# Appendix: Potential and drain current of the undoped double-gate transistor

An undoped silicon film of thickness $t_{si}$ lies between two identical gates, each behind a dielectric of thickness $t_{ox}$. The coordinate $x$ runs across the film from its mid-plane, and $y$ runs from the source at $y=0$ to the drain at $y=L$. The width $W$ is that of one face. The permittivities $\varepsilon_{si}$ and $\varepsilon_{ox}$ include the vacuum factor, $q>0$ is the elementary charge, and $\phi_t=kT/q$.

The derivation uses these premises:

- Electrons are the only charge in the film, and they follow classical Boltzmann statistics.
- The electron quasi-Fermi potential $V$ depends on $y$ alone. It is $0$ at the source and $V_{DS}\ge 0$ at the drain.
- The gradual-channel condition holds: $\partial^2\psi/\partial y^2$ is dropped from Poisson's equation.
- The mobility $\mu$ is constant, and the dielectrics and their interfaces carry no charge.

The potential $\psi$ is counted so that the electron density is $n=n_i\,e^{(\psi-V)/\phi_t}$, with $n_i$ the intrinsic density. The gate voltage enters as $U=V_G-\Delta\phi$, where $q\,\Delta\phi$ is the work function of the gate minus that of intrinsic silicon. Three abbreviations are used throughout:

$$\lambda=\sqrt{\frac{\varepsilon_{si}\phi_t}{q n_i}},\qquad \Lambda=\frac{2\sqrt2\,\lambda}{t_{si}},\qquad r=\frac{\varepsilon_{si}t_{ox}}{\varepsilon_{ox}t_{si}} .$$

## Problem 1. Potential across the film

Solve Poisson's equation across the film at fixed $V$, and express the potential through one dimensionless parameter $\beta$.

**Solution.** Let $u=(\psi-V)/\phi_t$. The charge density is $-qn$, so Poisson's equation becomes

$$\frac{d^2u}{dx^2}=\frac{e^{u}}{\lambda^2}.$$

The two gates are identical, so $u$ is even in $x$ and $u'(0)=0$. Multiplication by $u'$ and integration from the mid-plane, where $u=u_0$, gives

$$\frac{(u')^2}{2}=\frac{e^{u}-e^{u_0}}{\lambda^2}.$$

The substitution $w=e^{-u/2}$ has $w'=-u'w/2$. Hence

$$(w')^2=\frac{(u')^2e^{-u}}{4}=\frac{1-e^{u_0}w^2}{2\lambda^2}.$$

This is the energy equation of a harmonic oscillator. With $w(0)=e^{-u_0/2}$ and $w'(0)=0$ its solution is

$$w=e^{-u_0/2}\cos(\kappa x),\qquad \kappa=\frac{e^{u_0/2}}{\sqrt2\,\lambda}.$$

Define $\beta=\kappa t_{si}/2$. Then $e^{u_0/2}=\Lambda\beta$, and the potential is

$$\boxed{\;\psi(x)=V-2\phi_t\ln\!\left[\frac{1}{\Lambda\beta}\cos\frac{2\beta x}{t_{si}}\right]\;}$$

Since $w$ must stay positive up to the faces at $x=\pm t_{si}/2$, the parameter obeys $0<\beta<\pi/2$.

The mid-plane and surface potentials follow as

$$\psi_0=V+2\phi_t\ln(\Lambda\beta),\qquad \psi_s=\psi_0-2\phi_t\ln\cos\beta .$$

The band bending inside the film, $\psi_s-\psi_0$, therefore depends on $\beta$ and temperature alone. It vanishes for $\beta\to0$ and grows without bound for $\beta\to\pi/2$.

## Problem 2. Equation for the parameter

Use the condition at the gate dielectric to relate $\beta$ to $U$ and $V$. Show that each pair of voltages gives one value of $\beta$.

**Solution.** The derivative of the potential at the upper face is

$$\left.\frac{d\psi}{dx}\right|_{t_{si}/2}=\frac{4\phi_t}{t_{si}}\,\beta\tan\beta .$$

The dielectric carries no charge, so the field in it is uniform. Continuity of the normal displacement requires

$$\varepsilon_{ox}\frac{U-\psi_s}{t_{ox}}=\varepsilon_{si}\frac{4\phi_t}{t_{si}}\beta\tan\beta
\quad\Longrightarrow\quad
U-\psi_s=4r\phi_t\,\beta\tan\beta .$$

Insertion of $\psi_s$ from Problem 1 and division by $2\phi_t$ give

$$\boxed{\;\frac{U-V}{2\phi_t}-\ln\Lambda=f(\beta),\qquad f(\beta)=\ln\beta-\ln\cos\beta+2r\beta\tan\beta\;}$$

The derivative is

$$f'(\beta)=\frac1\beta+\tan\beta+2r\left(\tan\beta+\frac{\beta}{\cos^2\beta}\right).$$

Every term is positive for $0<\beta<\pi/2$, so $f$ increases. It tends to $-\infty$ at $\beta\to0$ and to $+\infty$ at $\beta\to\pi/2$. Each real value of the left side is thus reached once, and one $\beta$ belongs to each pair $(U,V)$. The source value $\beta_S$ follows with $V=0$ and the drain value $\beta_D$ with $V=V_{DS}$. For $V_{DS}>0$ the left side is smaller at the drain, hence $\beta_D<\beta_S$.

The voltage $U_0=2\phi_t\ln\Lambda$ marks the bias at which $f(\beta_S)=0$. It depends on the film and on temperature, while the dielectric enters through $r$ alone.

## Problem 3. Mobile charge per area

Find the magnitude $Q$ of the electron charge per unit area of the sheet, summed over the whole thickness.

**Solution.** Gauss's law for a box that encloses the full thickness collects the displacement at both faces. The two contributions are equal by symmetry:

$$Q=2\varepsilon_{si}\left.\frac{d\psi}{dx}\right|_{t_{si}/2}
=\frac{4\varepsilon_{si}}{t_{si}}\,(2\phi_t)\,\beta\tan\beta .$$

Direct integration of the density gives the same value. From Problem 1, $e^u=\Lambda^2\beta^2/\cos^2(2\beta x/t_{si})$, so

$$q n_i\int_{-t_{si}/2}^{t_{si}/2}e^u\,dx=q n_i\Lambda^2\beta^2\,\frac{t_{si}}{\beta}\tan\beta=\frac{8\varepsilon_{si}\phi_t}{t_{si}}\,\beta\tan\beta .$$

The last step uses $q n_i\Lambda^2=8\varepsilon_{si}\phi_t/t_{si}^2$. The charge $Q$ already contains both gates, so the current below needs no further factor of two.

## Problem 4. Drain current

Integrate the transport equation along the channel and express the current through $\beta_S$ and $\beta_D$.

**Solution.** The quasi-Fermi potential contains drift and diffusion together. With the current counted positive when it enters the drain terminal,

$$I_D=\mu W Q(V)\frac{dV}{dy}.$$

In the steady state $I_D$ does not depend on $y$. Integration from source to drain gives

$$I_D=\mu\frac{W}{L}\int_0^{V_{DS}}Q(V)\,dV .$$

At fixed $U$, Problem 2 yields $dV=-2\phi_t f'(\beta)\,d\beta$. The minus sign exchanges the limits:

$$I_D=\mu\frac WL\,\frac{4\varepsilon_{si}}{t_{si}}(2\phi_t)^2\int_{\beta_D}^{\beta_S}\beta\tan\beta\,f'(\beta)\,d\beta .$$

The integrand is

$$\beta\tan\beta\,f'(\beta)=\tan\beta+\beta\tan^2\beta+2r\,\beta\tan\beta\,\frac{d(\beta\tan\beta)}{d\beta}.$$

The first two terms are the derivative of $\beta\tan\beta-\beta^2/2$, because $1/\cos^2\beta-1=\tan^2\beta$. The last term is the derivative of $r\beta^2\tan^2\beta$. The result is

$$\boxed{\;I_D=\mu\frac WL\,\frac{4\varepsilon_{si}}{t_{si}}\left(\frac{2kT}{q}\right)^2\bigl[g(\beta_S)-g(\beta_D)\bigr]\;}$$

$$g(\beta)=\beta\tan\beta-\frac{\beta^2}{2}+r\beta^2\tan^2\beta .$$

No region of operation was singled out in the derivation. Since Problem 2 supplies $\beta_S$ and $\beta_D$ for all real $U$ and all $V_{DS}\ge0$, one expression covers subthreshold, linear and saturated operation under the stated premises. The potential and current are closed functions of $\beta$, while $\beta$ itself is the root of one scalar equation.

## Problem 5. Conductances and limiting regions

Find the transconductance and the output conductance. Then reduce the current to its subthreshold form and to its strong-inversion form in saturation.

**Solution.**

*Conductances.* The charge depends on $U$ and $V$ through $z=U-V$ alone. The current integral can therefore be written as

$$I_D=\mu\frac WL\int_{U-V_{DS}}^{U}Q(z)\,dz .$$

Differentiation with respect to its limits gives

$$\frac{\partial I_D}{\partial U}=\mu\frac WL\,(Q_S-Q_D),\qquad
\frac{\partial I_D}{\partial V_{DS}}=\mu\frac WL\,Q_D ,$$

where $Q_S$ and $Q_D$ are the charges at source and drain. Both conductances follow from the same two roots as the current.

*Subthreshold.* For $\beta\to0$ the function $f$ tends to $\ln\beta$, so $\beta^2\to\Lambda^{-2}e^{(U-V)/\phi_t}$. In the same limit $\tan\beta\to\beta$ and $g\to\beta^2/2$. With both ends in this limit,

$$I_D\to\mu\frac WL\,kT\,n_i t_{si}\,e^{U/\phi_t}\left(1-e^{-V_{DS}/\phi_t}\right).$$

The dielectric thickness has dropped out, and the current is proportional to the film thickness. A tenfold change of current at fixed $V_{DS}$ requires a change of $U$ by $\phi_t\ln 10$.

*Saturation.* For growing $V_{DS}$ at fixed $U$, Problem 2 gives $\beta_D\to0$ and hence $g(\beta_D)\to0$. The current tends to the value set by $g(\beta_S)$, and the output conductance tends to zero with $Q_D$.

*Strong inversion in saturation.* Let $v_S=U-\psi_s$ be the voltage across one dielectric at the source, and $C_{ox}=\varepsilon_{ox}/t_{ox}$ its capacitance per area. Problem 2 gives $v_S=4r\phi_t\beta_S\tan\beta_S$. The last term of $g(\beta_S)$ then contributes

$$\mu\frac WL\,\frac{4\varepsilon_{si}}{t_{si}}(2\phi_t)^2\,r\beta_S^2\tan^2\beta_S=\mu C_{ox}\frac WL\,v_S^2 .$$

For $\beta_S\to\pi/2$ the ratio $g/(r\beta^2\tan^2\beta)$ tends to 1, because $\beta\tan\beta$ diverges while $\beta^2/2$ stays bounded. The saturated current thus approaches a square law in $v_S$. Its coefficient is twice the single-gate value $\mu C_{ox}W/(2L)$, one share for each face.

## Problem 6. Wide silicon nanosheet

A silicon nanosheet has thickness 8 nm, width 100 nm and gate length 200 nm. Its dielectric is 1 nm thick, and the temperature is 300 K. Calculate the drain current for four values of $U$ at drain voltages of 0.05 V and 0.6 V. Check one value by integrating the charge directly.

**Solution.** The two wide faces make up 92.6 % of the perimeter of the cross-section. The model keeps these faces and omits the field through the narrow edges.

*Inputs.* The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute), and its band gap is 1.12 eV (compiled value, Wing 2021). The remaining parameters are assumed:

- relative permittivity of the gate dielectric: 4;
- electron mobility: 300 cm²/(V s);
- effective density of states $N$, equal for both bands: 2 × 10¹⁹ cm⁻³.

The currents below are therefore those of the model sheet. The law of mass action gives

$$n_i=N\,e^{-E_g/(2kT)},$$

which is 7.82 × 10⁹ cm⁻³.

*Derived constants.* The thermal voltage is 25.9 mV, the length $\lambda$ is 46.2 µm, and $r$ is 0.366. The voltage $U_0=2\phi_t\ln\Lambda$ is 0.502 V. The prefactor of the bracket in the current formula is 2.08 × 10⁻⁶ A.

*Roots.* Since $f$ increases, the root can be enclosed between two trial values and refined. The variable $\ln\beta$ resolves the small values at the drain. For each $U$ the equation is solved at the source and at the two drain voltages.

| $U$ (V) | $\beta_S$ | $\beta_D$ at 0.05 V | $I_D$ at 0.05 V (A) | $\beta_D$ at 0.6 V | $I_D$ at 0.6 V (A) |
|---|---|---|---|---|---|
| 0.2 | 0.00293 | 0.00111 | 7.62 × 10⁻¹² | 2.67 × 10⁻⁸ | 8.91 × 10⁻¹² |
| 0.4 | 0.137 | 0.0531 | 1.70 × 10⁻⁸ | 1.28 × 10⁻⁶ | 2.00 × 10⁻⁸ |
| 0.5 | 0.596 | 0.323 | 4.71 × 10⁻⁷ | 8.85 × 10⁻⁶ | 5.96 × 10⁻⁷ |
| 0.6 | 1.02 | 0.845 | 2.62 × 10⁻⁶ | 6.12 × 10⁻⁵ | 4.54 × 10⁻⁶ |

*Subthreshold row.* At $U=$ 0.2 V and the higher drain voltage, the limiting expression of Problem 5 gives 8.91 × 10⁻¹² A, against 8.91 × 10⁻¹² A from the full formula. The corresponding swing $\phi_t\ln10$ is 59.5 mV per decade.

The plot below shows the drain current against $U$ at drain voltages of 0.05 V and 0.6 V, together with the subthreshold limit at the higher one; the film thickness of 8 nm, the dielectric thickness of 1 nm, the temperature of 300 K and all other parameters of the sheet are held fixed. At the higher drain voltage the full formula follows the exponential at low $U$ and falls below it as $U$ approaches $U_0$. The currents at the two drain voltages lie close together in subthreshold and separate towards the highest gate voltages.

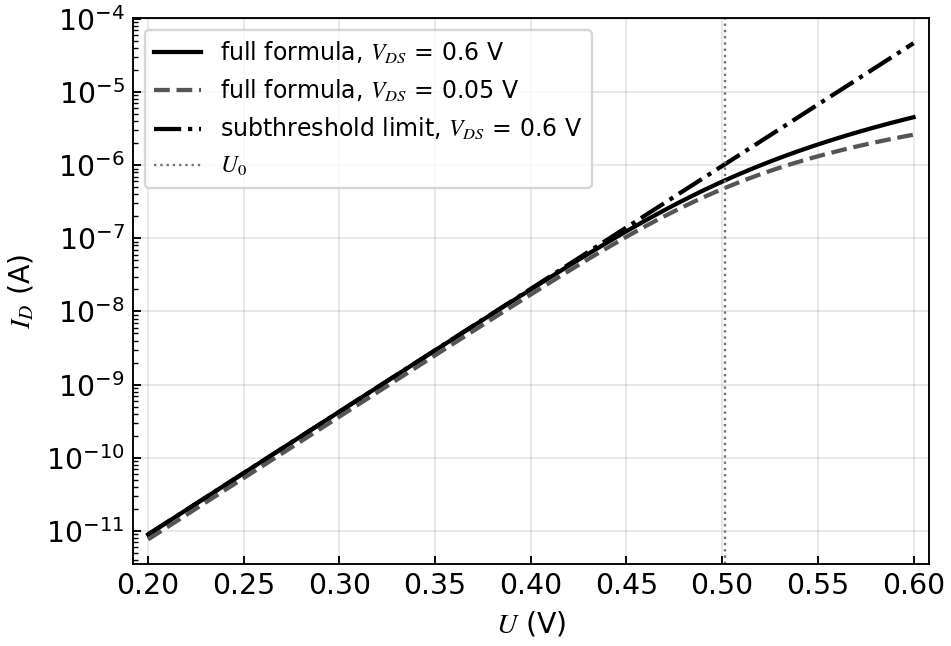

*Highest gate voltage.* At $U=$ 0.6 V the source end has a mid-plane potential of 0.503 V and a surface potential of 0.537 V. The electron charge there corresponds to 2.81 × 10¹² electrons per cm². At the higher drain voltage, $g(\beta_D)/g(\beta_S)$ is 8.57 × 10⁻¹⁰, so the current is saturated. The square-law term $r\beta_S^2\tan^2\beta_S$ supplies 47.1 % of $g(\beta_S)$; the other two terms supply the rest. The transconductance is 6.74 × 10⁻⁵ A/V.

*Direct check.* At the same $U$ and the lower drain voltage, the charge is evaluated at the source, at half the drain voltage and at the full drain voltage. Simpson's rule then gives

$$I_D\approx\mu\frac WL\,\frac{V_{DS}}{6}\left[Q(0)+4Q(V_{DS}/2)+Q(V_{DS})\right],$$

with the value 2.62 × 10⁻⁶ A. The closed formula gives 2.62 × 10⁻⁶ A.

*Boltzmann premise.* The electron density is largest at the surface of the source end. At $U=$ 0.6 V it is 8.07 × 10¹⁸ cm⁻³, a fraction 0.404 of the assumed $N$. For a parabolic band the Fermi integral, normalised to $e^{\eta}$ at low density, has the expansion

$$F_{1/2}(\eta)=e^{\eta}-\frac{e^{2\eta}}{2\sqrt2}+\dots,\qquad e^\eta=\frac{n}{N}.$$

The second term, relative to the first, is 14.3 % in magnitude at this point. It lowers the density at a given potential. The table retains the first term, in accordance with the Boltzmann premise of the current formula.